Dear Lena,

Your junction sits in series with a granular AlO\(_x\) resistor at 0.3~K, and you want to know what the resistor does to the current--voltage curve. The seven problems below lead from the tunnelling rate to the Coulomb gap, and the last one puts in numbers for a model of your circuit.

\textbf{Conventions and premises.} An ideal source \(V\) drives a resistor \(R\) in series with a junction of capacitance \(C\) and tunnel resistance \(R_T\). I write \(e>0\), \(k\) for the Boltzmann constant, \(R_K=h/e^2\), and
\begin{equation}
E_c=\frac{e^2}{2C},\qquad u=\frac{E_c}{kT}.
\end{equation}
The junction electrodes are normal metals with a constant density of states. The resistor is ohmic, linear and in equilibrium at temperature \(T\). Rates are taken to lowest order in \(1/R_T\), and the circuit relaxes between tunnelling events. The limit \(R\to\infty\) is taken after this expansion, at fixed \(T>0\).

\section*{Problem 1: from energy exchange to current}
Let \(P(E)\) be the probability density for the circuit to absorb the energy \(E\) during a tunnelling event. Find the current.

\textbf{Solution.} Measure electron energies from the Fermi level of each electrode. An electron that starts at \(\epsilon\) arrives at \(\epsilon+eV-E\), so the golden rule gives
\begin{equation}
\Gamma(V)=\frac{1}{e^2R_T}\int dE\,P(E)\int d\epsilon\, f(\epsilon)\,[1-f(\epsilon+eV-E)] .
\end{equation}
For Fermi functions,
\begin{equation}
f(\epsilon)[1-f(\epsilon+x)]=\frac{f(\epsilon)-f(\epsilon+x)}{1-e^{-x/kT}},
\end{equation}
and the numerator integrates to \(x\). The inner integral is therefore \(g(eV-E)\) with
\begin{equation}
g(x)=\frac{x}{1-e^{-x/kT}} .
\end{equation}
The reverse rate is \(\Gamma(-V)\), and \(I=e[\Gamma(V)-\Gamma(-V)]\) becomes
\begin{equation}\label{I}
I(V)=\frac{1}{eR_T}\int dE\,P(E)\,[g(eV-E)-g(-eV-E)] .
\end{equation}
As a check, \(P(E)=\delta(E)\) returns Ohm's law, because \(g(x)-g(-x)=x\).

\section*{Problem 2: the phase correlation function}
Tunnelling shifts the junction charge by \(e\) through the operator \(e^{-i\varphi}\), where \(\dot\varphi=e\,\delta U/\hbar\) and \(\delta U\) is the fluctuation of the junction voltage. Find \(J(t)=\langle[\varphi(t)-\varphi(0)]\varphi(0)\rangle\) for \(R\to\infty\).

\textbf{Solution.} The junction sees the impedance \(Z_t=(1/R+i\omega C)^{-1}\). The fluctuation--dissipation theorem reads
\begin{equation}
\int dt\,e^{i\omega t}\langle\delta U(t)\,\delta U(0)\rangle=\frac{2\hbar\omega\,\mathrm{Re}\,Z_t(\omega)}{1-e^{-\hbar\omega/kT}} .
\end{equation}
Dividing by \(\omega^2\) and multiplying by \(e^2/\hbar^2\) turns this into the phase spectrum. With \(e^2/\hbar=2\pi/R_K\),
\begin{equation}\label{Jfull}
J(t)=2\int_{-\infty}^{\infty}\frac{d\omega}{\omega}\,\frac{\mathrm{Re}\,Z_t(\omega)}{R_K}\,\frac{e^{-i\omega t}-1}{1-e^{-\hbar\omega/kT}} .
\end{equation}
Adding the contributions of \(\omega\) and \(-\omega\) gives
\begin{equation}
J(t)=\frac{2}{R_K}\int_0^\infty d\omega\,\mathrm{Re}\,Z_t(\omega)\,q(\omega),
\end{equation}
\begin{equation}
q(\omega)=\frac{1}{\omega}\left\{\coth\frac{\hbar\omega}{2kT}\,[\cos\omega t-1]-i\sin\omega t\right\} .
\end{equation}
Now \(\mathrm{Re}\,Z_t=R/[1+(\omega RC)^2]\). The substitution \(\omega=\tan\theta/RC\) yields
\begin{equation}
\int_0^\infty d\omega\,\mathrm{Re}\,Z_t\,q(\omega)=\frac1C\int_0^{\pi/2}d\theta\;q\!\left(\frac{\tan\theta}{RC}\right)\;\to\;\frac{\pi}{2C}\,q(0) .
\end{equation}
The limit may be taken under the integral because \(q\) is bounded and continuous for \(T>0\). This is the meaning of \(\mathrm{Re}\,Z_t\to(\pi/C)\,\delta(\omega)\): half of the delta function belongs to positive frequencies. Since \(q(0)=-it-kTt^2/\hbar\) and \(\pi/(R_KC)=E_c/\hbar\),
\begin{equation}\label{J}
J(t)=-\frac{E_c}{\hbar}\left(it+\frac{kT}{\hbar}\,t^2\right).
\end{equation}

\section*{Problem 3: the Gaussian}
Find \(P(E)\), and interpret its mean and its variance.

\textbf{Solution.} Summing the golden rule over circuit states gives the Fourier transform of \(\langle e^{i\varphi(t)}e^{-i\varphi(0)}\rangle\). For a linear circuit in equilibrium the phase is Gaussian, and this correlator equals \(e^{J(t)}\). Hence
\begin{equation}\label{Pdef}
P(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dt\;e^{J(t)+iEt/\hbar} .
\end{equation}
With (\ref{J}) the exponent is \(i(E-E_c)t/\hbar-E_ckT\,t^2/\hbar^2\). Completing the square gives
\begin{equation}\label{P}
P(E)=\frac{1}{\sqrt{4\pi E_ckT}}\,\exp\!\left[-\frac{(E-E_c)^2}{4E_ckT}\right].
\end{equation}
The mean is \(E_c\) and the variance is \(2E_ckT\). Both follow from electrostatics too. Moving one electron changes the energy of a capacitor with fluctuating charge \(Q\) by \(e^2/2C-eQ/C\), for a suitable sign of \(Q\). Equipartition gives \(\langle Q\rangle=0\) and \(\langle Q^2\rangle=CkT\), so the variance is \(e^2kT/C=2E_ckT\).

The Gaussian also obeys detailed balance, \(P(-E)=e^{-E/kT}P(E)\), because \((E+E_c)^2-(E-E_c)^2=4EE_c\).

\section*{Problem 4: the Coulomb gap}
Find the current for \(T\to0\), and its asymptote at large \(V\) for \(T>0\).

\textbf{Solution.} As \(T\to0\) the width of (\ref{P}) vanishes and \(P(E)\to\delta(E-E_c)\). At the same time \(g(x)\to\max(x,0)\), since the difference lies between 0 and \(kT\). For \(V>0\) the reverse term drops out of (\ref{I}), leaving
\begin{equation}\label{gap}
I=\begin{cases}0, & V<e/2C,\\[2pt] \dfrac{V-e/2C}{R_T}, & V>e/2C .\end{cases}
\end{equation}
Below the threshold the source cannot pay the charging energy \(E_c\).

For \(T>0\) and \(V\to\infty\), \(g(eV-E)\) approaches \(eV-E\) and the reverse term vanishes. The mean of \(E\) is \(E_c\), so \(I\to(V-e/2C)/R_T\) again. Temperature rounds the threshold and leaves the offset \(e/2C\) of the asymptote unchanged.

\section*{Problem 5: conductance at zero bias}
Reduce \(G(0)=dI/dV|_{V=0}\) to a single integral over time, for finite \(R\) as well as for \(R\to\infty\).

\textbf{Solution.} Differentiating (\ref{I}) gives
\begin{equation}
G(0)R_T=2\int dE\,P(E)\,g'(-E).
\end{equation}
Let \(\varepsilon=E/kT\). The integral (\ref{Jfull}) converges for \(-\hbar/kT<\mathrm{Im}\,t<0\), and \(e^{J}\) decays at large \(|\mathrm{Re}\,t|\). The contour in (\ref{Pdef}) can therefore be shifted to \(t=\hbar\tau/kT-i\hbar/2kT\) with real \(\tau\):
\begin{equation}\label{PK}
kT\,P(E)\,e^{-\varepsilon/2}=\frac{1}{2\pi}\int_{-\infty}^{\infty}d\tau\,e^{K(\tau)+i\varepsilon\tau},\qquad K(\tau)=J\!\left(\frac{\hbar\tau}{kT}-\frac{i\hbar}{2kT}\right).
\end{equation}
Inserting the shifted time into (\ref{Jfull}), with \(x=\hbar\omega/kT\), yields
\begin{equation}\label{K}
K(\tau)=-2\int_0^\infty\frac{dx}{x}\,\frac{\mathrm{Re}\,Z_t}{R_K}\,\frac{\cosh(x/2)-\cos x\tau}{\sinh(x/2)} .
\end{equation}
This function is real and even, so \(P(E)e^{-\varepsilon/2}\) is even in \(E\). In the conductance it multiplies \(2e^{\varepsilon/2}g'(-E)\), of which the even part alone survives. That part is \((\varepsilon/2)/\sinh(\varepsilon/2)\). Its Fourier transform is
\begin{equation}
\int_{-\infty}^{\infty}d\varepsilon\,\frac{\varepsilon/2}{\sinh(\varepsilon/2)}\,e^{i\varepsilon\tau}=\frac{\pi^2}{\cosh^2\pi\tau},
\end{equation}
and therefore
\begin{equation}\label{G}
G(0)R_T=\frac{\pi}{2}\int_{-\infty}^{\infty}d\tau\,\frac{e^{K(\tau)}}{\cosh^2\pi\tau} .
\end{equation}
For \(R\to\infty\), (\ref{J}) gives \(K(\tau)=-u(\tau^2+\tfrac14)\), so
\begin{equation}\label{Ginf}
G(0)R_T=\frac{\pi}{2}\,e^{-u/4}\int_{-\infty}^{\infty}d\tau\,\frac{e^{-u\tau^2}}{\cosh^2\pi\tau} .
\end{equation}

\section*{Problem 6: hot and cold limits}
Expand (\ref{Ginf}) for \(kT\gg E_c\), and bound it at any temperature.

\textbf{Solution.} The weight \(w(\tau)=(\pi/2)/\cosh^2\pi\tau\) is normalised to one, and its moments are \(\langle\tau^2\rangle=1/12\) and \(\langle\tau^4\rangle=7/240\). Expanding both exponentials in \(u\), the linear terms add up to \(-u/4-u/12\). The quadratic ones are \(u^2/32+u^2/48+7u^2/480\). Hence
\begin{equation}\label{hot}
G(0)R_T=1-\frac{E_c}{3kT}+\frac{1}{15}\left(\frac{E_c}{kT}\right)^2+O(u^3).
\end{equation}
Three quarters of the linear term come from the factor \(e^{-u/4}\), the remaining quarter from the spread in \(\tau\).

For the lower bound, Jensen's inequality gives \(\langle e^{-u\tau^2}\rangle\ge e^{-u/12}\). For the upper bound, replace \(\cosh^2\pi\tau\) by 1. Together,
\begin{equation}\label{bounds}
e^{-u/3}\;\le\;G(0)R_T\;\le\;\frac{\pi^{3/2}}{2\sqrt u}\,e^{-u/4} .
\end{equation}
The ratio of \(G(0)R_T\) to the upper bound tends to 1 for \(u\to\infty\), since the Gaussian then confines \(\tau\) to values near zero. The cold junction thus has an activation energy of \(E_c/4\), a quarter of the charging energy: thermal voltage fluctuations of the capacitor help the electron across the gap.

\section*{Problem 7: your resistor at 0.3 K}
Model the circuit by the assumed values \(C=\)~0.4~fF, \(R=\)~5 × 10⁵~\(\Omega\) and \(R_T=\)~10⁸~\(\Omega\). Find the gap, the current at \(V=\)~0.5~mV and the conductance at zero bias. Decide whether this \(R\) counts as infinite, and whether (\ref{hot}) can be used.

\textbf{Solution.} \emph{Gap.} The charging energy is \(E_c=\)~0.200~meV, which puts the threshold \(e/2C\) at 0.200~mV. The standard deviation of \(P(E)\) is \(\sqrt{2E_ckT}=\)~0.102~meV, and \(u=\)~7.75.

\emph{Current.} Integrating (\ref{I}) with the Gaussian (\ref{P}) at 0.5~mV gives 3.00~pA. The zero-temperature law (\ref{gap}) gives 3.00~pA, which agrees within one per cent.

Warming rounds the threshold at \(e/2C\), yet at large bias the curves for 0.3 K and 1 K both join the zero-temperature line, which runs parallel to Ohm's law. Plotted is the current (\ref{I}) with the Gaussian (\ref{P}), that is for \(R\to\infty\), together with the law (\ref{gap}) and \(V/R_T\), all at \(C=\)~0.4~fF and \(R_T=\)~10⁸~\(\Omega\).

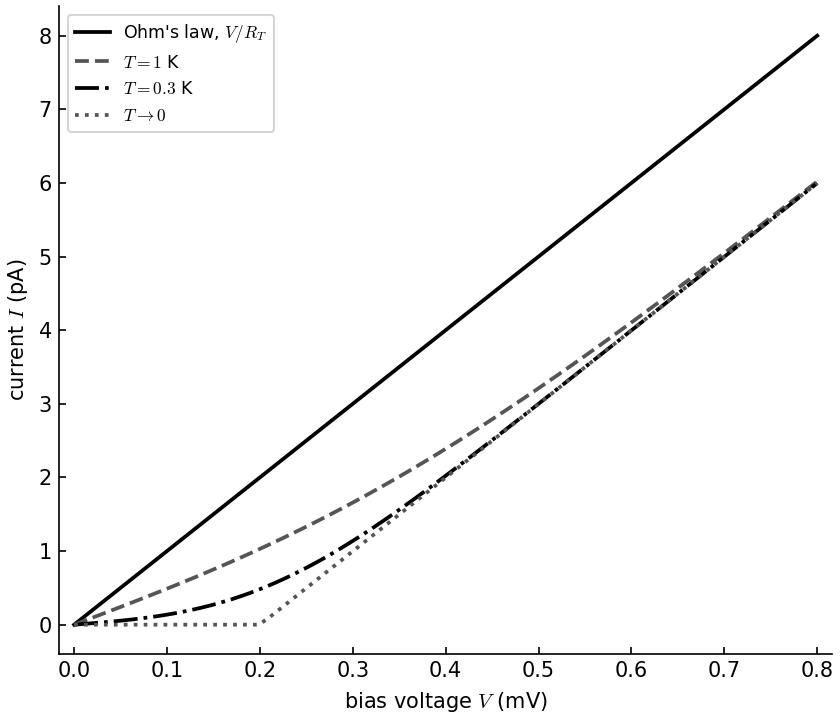

\emph{Zero bias.} Equation (\ref{Ginf}) gives \(G(0)R_T=\)~0.0989. The bounds (\ref{bounds}) are 0.0756 and 0.144.

\emph{Finite resistance.} Let \(x_0=\hbar/(RCkT)\), so that \(\omega RC=x/x_0\). Substituting \(x=x_0\tan\theta\) in (\ref{K}) and using \(Rx_0/R_K=u/\pi\), I find
\begin{equation}\label{KR}
K(\tau)=-\frac{2u}{\pi}\int_0^{\pi/2}d\theta\;F(x_0\tan\theta,\tau),
\end{equation}
\begin{equation}
F(x,\tau)=\frac{\tanh(x/4)}{x}+\frac{1-\cos x\tau}{x\sinh(x/2)} .
\end{equation}
The first term of \(F\) is at most \(1/4\). The second is at most \(\tau^2\), because \(1-\cos x\tau\le x^2\tau^2/2\) and \(\sinh(x/2)\ge x/2\). So \(K(\tau)\ge-u(\tau^2+\tfrac14)\), and by (\ref{G}) a finite \(R\) raises the conductance at zero bias. The high-impedance result is a lower bound for every ohmic resistor at the same \(C\) and \(T\).

For the model \(x_0=\)~0.127. Equations (\ref{G}) and (\ref{KR}) then give \(G(0)R_T=\)~0.103, which is 4.1 per cent above the limit. If you accept an error of a tenth in \(G(0)\), this resistor counts as infinite.

\emph{Relaxation.} The premise that the circuit relaxes between events requires few events within a time \(RC\). Their mean number, \(RC\,[\Gamma(V)+\Gamma(-V)]\), is 0.0037 at 0.5~mV and 0.3~K, small compared with one.

\emph{Linear formula.} At 0.3~K the first two terms of (\ref{hot}) add up to −1.58. A negative conductance contradicts (\ref{bounds}), so the expansion cannot be used there. At 10~K, with the same assumed circuit, \(u=\)~0.232. The first two terms give 0.9225, all three give 0.9261, and the integral (\ref{Ginf}) gives 0.9260. The mean number of events within \(RC\) is 0.020 at zero bias, so the premise holds here too.

This gives you two ways to find \(C\) from your own curves. In the warm junction, the relative dip \(1-G(0)R_T\) is \(E_c/3kT\) to first order. In the cold one, the large-bias asymptote of \(I(V)\) cuts the voltage axis at \(e/2C\). Within the premises above, the two must yield the same capacitance.